Single-impurity resonance in a d-wave superconductor: a one-site model

1. Premises

A Cu vacancy in a CuO₂ plane is modelled as a potential energy U > 0 on one site of a two-dimensional lattice. The potential is scalar, meaning that it acts equally on both spins, and the limit U → ∞ removes the site. The plane is taken to be a mean-field d-wave superconductor whose gap the defect leaves unchanged. All numbers below belong to this model.

An excitation of wave vector k has an electron amplitude and a hole amplitude. With the Pauli matrices τ₁ and τ₃ acting on this pair, the clean plane and the defect site are described by

H = ξτ₃ + Δ₀ cos(2φ) τ₁,   V = Uτ₃.   (1)

Here ξ is the band energy measured from the Fermi level, Δ₀ is the maximum gap, and φ is the angle between k and a Cu–O bond. The gap vanishes at four points of the Fermi surface, the nodes, which lie on the diagonals.

We take a circular Fermi surface and a wide band, symmetric about the Fermi level, with a constant density of states N₀ per site and spin. The defect strength is expressed by

c = cot δ = 1/(πN₀U),

which defines the phase shift δ as positive for repulsion. Strong scattering means c ≪ 1.

A resonance has a complex energy Ω = Ω′ − iΩ″, with position Ω′ and width Ω″. Its amplitude evolves as exp(−iΩt/ħ), so its probability decays with the lifetime ½ħ/Ω″. We write z = Ω/Δ₀.

2. Reduction to two basis functions

The defect acts on two basis functions, the electron and the hole on its own site. The rest of the plane enters through the on-site Green's function G₀, which is the average over k of

(Ω − H)⁻¹ = (Ω + H)/(Ω² − ξ² − Δ₀² cos²2φ).

The τ₃ term is odd in ξ, and the τ₁ term changes sign under a quarter turn, so both average to zero. Integrating the remainder over ξ gives a multiple of the unit matrix:

G₀ = πN₀ g(z),   g(z) = −⟨z/√(cos²2φ − z²)⟩.   (2)

The brackets denote the average over φ, with Im z > 0 and the root of positive real part.

Repeated scattering is summed by the t-matrix, which obeys T = V + VG₀T. Its solution is diagonal:

T = (1/(πN₀)) diag[1/(c − g), −1/(c + g)].   (3)

A resonance is a pole of T, continued to Im z < 0. The electron entry has a pole where g = c, and the hole entry has one where g = −c.

For real z between 0 and 1, angles with |cos 2φ| > z give the real part of g, and the other angles give the imaginary part:

g(z) = −(2z/π)[K(1 − z²) + iK(z²)].   (4)

K(m) is the complete elliptic integral, the integral of 1/√(1 − m sin²β) over β from 0 to π/2. Equation (4) also continues g below the real axis for Re z > 0. For small z, with the principal branch of the logarithm,

K(1 − z²) + iK(z²) = u + (z²/4)(u − 1) + …,   u = ln(4i/z).

The one-site model is defined by keeping the first term:

g(z) = −2zu/π.   (5)

On the real axis it has the V-shaped density of states −N₀ Im g = N₀|z|. This continuum is needed for a width, because a finite Hermitian matrix has real eigenvalues.

3. Solution in closed form

With (5), the hole pole obeys

zu = πc/2.   (6)

Put z = ρ exp(−iθ) with 0 < θ < π/2. Then u = ℓ + ia, where ℓ = ln(4/ρ) and a = π/2 + θ. The product zu is real and positive when the phase of u equals θ, that is, when tan θ = a/ℓ. This condition and the modulus of (6) give everything in terms of θ:

ℓ = a cot θ,   ρ = 4 exp(−ℓ),   c = (8/π)(a/sin θ) exp(−ℓ).   (7)

Separating z = (πc/2)/(ℓ + ia) into real and imaginary parts gives

|Ω′| = Δ₀ (πc/2) ℓ/(ℓ² + a²),   Ω″/|Ω′| = a/ℓ = tan θ.   (8)

To find θ for a given c, define L = ln(8/(πc)) and take the logarithm of the last relation in (7):

L = ℓ − ½ ln(ℓ² + a²).   (9)

The derivative dL/dθ = −[(ℓ − 1)² + a²]/a is negative. Hence each c between 0 and 8 corresponds to one θ, and θ → 0 as c → 0.

Equation (5) has the symmetry g(−z*) = −g(z)*, where the star denotes complex conjugation. The electron pole therefore lies at −z*. A repulsive defect has its electron resonance below the Fermi level and its hole resonance above it, with equal widths.

4. Strong-scattering limit

As c → 0, a tends to π/2 and, by (9), ℓ/L tends to 1. Equation (8) becomes

|Ω′| ≈ Δ₀ (πc/2)/ln(8/(πc)),   Ω″ ≈ π|Ω′|/[2 ln(8/(πc))].   (10)

This strong-scattering result is valid for the full function (4) as well. To see this, restore the next term of the expansion, which adds (z³/4)(u − 1) to the left side of (6). Since d(zu)/dz = u − 1, the pole moves by −z³/4, a relative shift that vanishes as c → 0.

The step from (8) to (10) converges logarithmically. Equation (9) gives ℓ ≈ L + ln L, so the relative error of the position in (10) is (ln L)/L to leading order. The table compares the two forms for the pole with Ω′ > 0, at four assumed values of c.

c | θ (rad) | Ω′/Δ₀ from (8) | Ω′/Δ₀ from (10) | Ω″/Ω′ from (8) | Ω″/Ω′ from (10)
0.1 | 0.379 | 0.0277 | 0.0485 | 0.398 | 0.485
0.01 | 0.233 | 0.00196 | 0.00284 | 0.238 | 0.284
0.001 | 0.169 | 1.50 × 10⁻⁴ | 2.00 × 10⁻⁴ | 0.171 | 0.200
0.0001 | 0.133 | 1.22 × 10⁻⁵ | 1.55 × 10⁻⁵ | 0.134 | 0.155

Equation (10) overestimates the position by a factor of 1.75 in the first row and 1.27 in the last. For the first row, the next term of the expansion moves the model's pole by a fraction ρ²/4 = 2.2 × 10⁻⁴ of its modulus.

Assume Δ₀ = 30 meV, N₀ = 1 per eV and c = 0.1, which corresponds to U = 3.18 eV. The model then has resonances at ±0.830 meV, with a width of 0.330 meV and a lifetime of 0.996 ps.

Define the quality factor Q = ½|Ω′|/Ω″ = ½ cot θ. By (7), Q = 2 requires c = 0.0134, and Q = 4 requires c = 4.49 × 10⁻⁵. As c → 0, both Q/L and dQ/dL tend to 1/π, so the gain in Q per tenfold reduction of c tends to (ln 10)/π = 0.73 . The resonance thus sharpens logarithmically.

The nearly straight rise of Q toward small c, plotted on a logarithmic axis of c, shows how slow this sharpening is: going from Q = 2 to Q = 4 takes 2.5 decades. The strong-scattering form (10) gives the straight line Q = L/π, which lies below the result of (8) over the whole range shown. Neither curve depends on Δ₀.

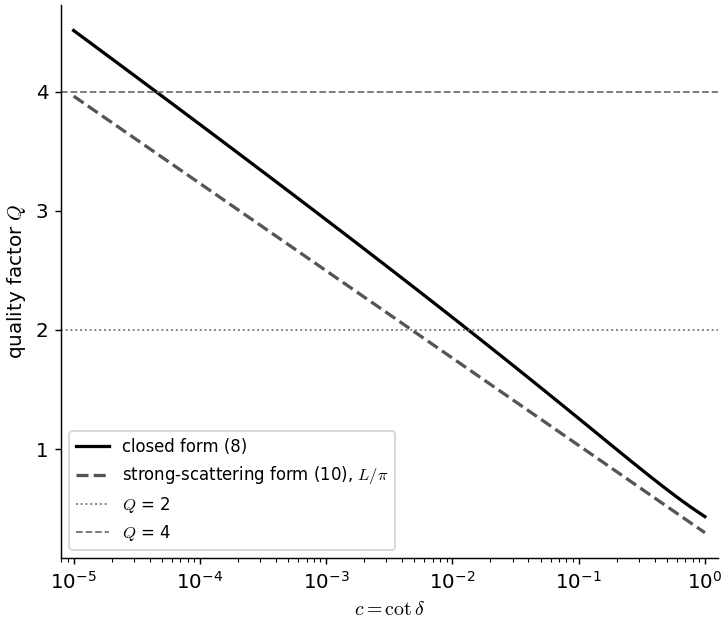

5. Leakage along the nodes

Take the removed site, c = 0, for which the pole reaches Ω = 0. Let ψ(r) be the Fourier transform of −H⁻¹ applied to the electron basis function. It solves Hψ = 0 away from the defect, and it vanishes on the defect because g(0) = 0. It is therefore a zero-energy state of the plane with the vacancy.

At large distance ψ is set by the singular points of H⁻¹, the four nodes. Near one node, measure the wave vector by q₁ normal to the Fermi surface and q₂ along it, toward positive gap. Then

H = p₁τ₃ + p₂τ₁,   p₁ = ħv₁q₁,   p₂ = ħv₂q₂,

where v₁ is the Fermi velocity and ħv₂ is the slope of the gap. It follows that −H⁻¹ = −(p₁τ₃ + p₂τ₁)/p².

Let x₁ and x₂ be the position along the same axes, and define the vector R = (X, Y) = (x₁/(ħv₁), x₂/(ħv₂)). In the Fourier integral over p, the angular part gives the Bessel function J₁(p|R|), whose integral over p from 0 to ∞ is 1/|R|. The node at wave vector kₙ therefore contributes electron and hole amplitudes

ψₙ ∝ exp(ikₙ·r) (X, Y)/(X² + Y²),   |ψₙ|² ∝ 1/(X² + Y²).

Cross terms between nodes oscillate on the scale of the Fermi wavelength and drop out of a local average. Let γ = v₁/v₂, and let χ be the angle of r from a diagonal. Adding the two pairs of opposite nodes gives the averaged probability density

w ∝ (1/r²)[1/(cos²χ + γ² sin²χ) + 1/(sin²χ + γ² cos²χ)]
 = 4(1 + γ²)/{r²[4γ² + (γ² − 1)² sin²2χ]}.   (11)

The density falls as 1/r² and, for γ ≠ 1, peaks along the four nodal directions. At equal distance, its value on a diagonal is (1 + γ²)²/(4γ²) times its value along a bond. For an assumed γ = 10, this ratio is 25.5, and each lobe falls to half its height 5.83 degrees from the diagonal.

By (11), the weight between radii r₁ and r₂ is proportional to ln(r₂/r₁). Each decade of distance holds the same weight, so the vacancy state cannot be normalised in an infinite plane, although its width Ω″ vanishes.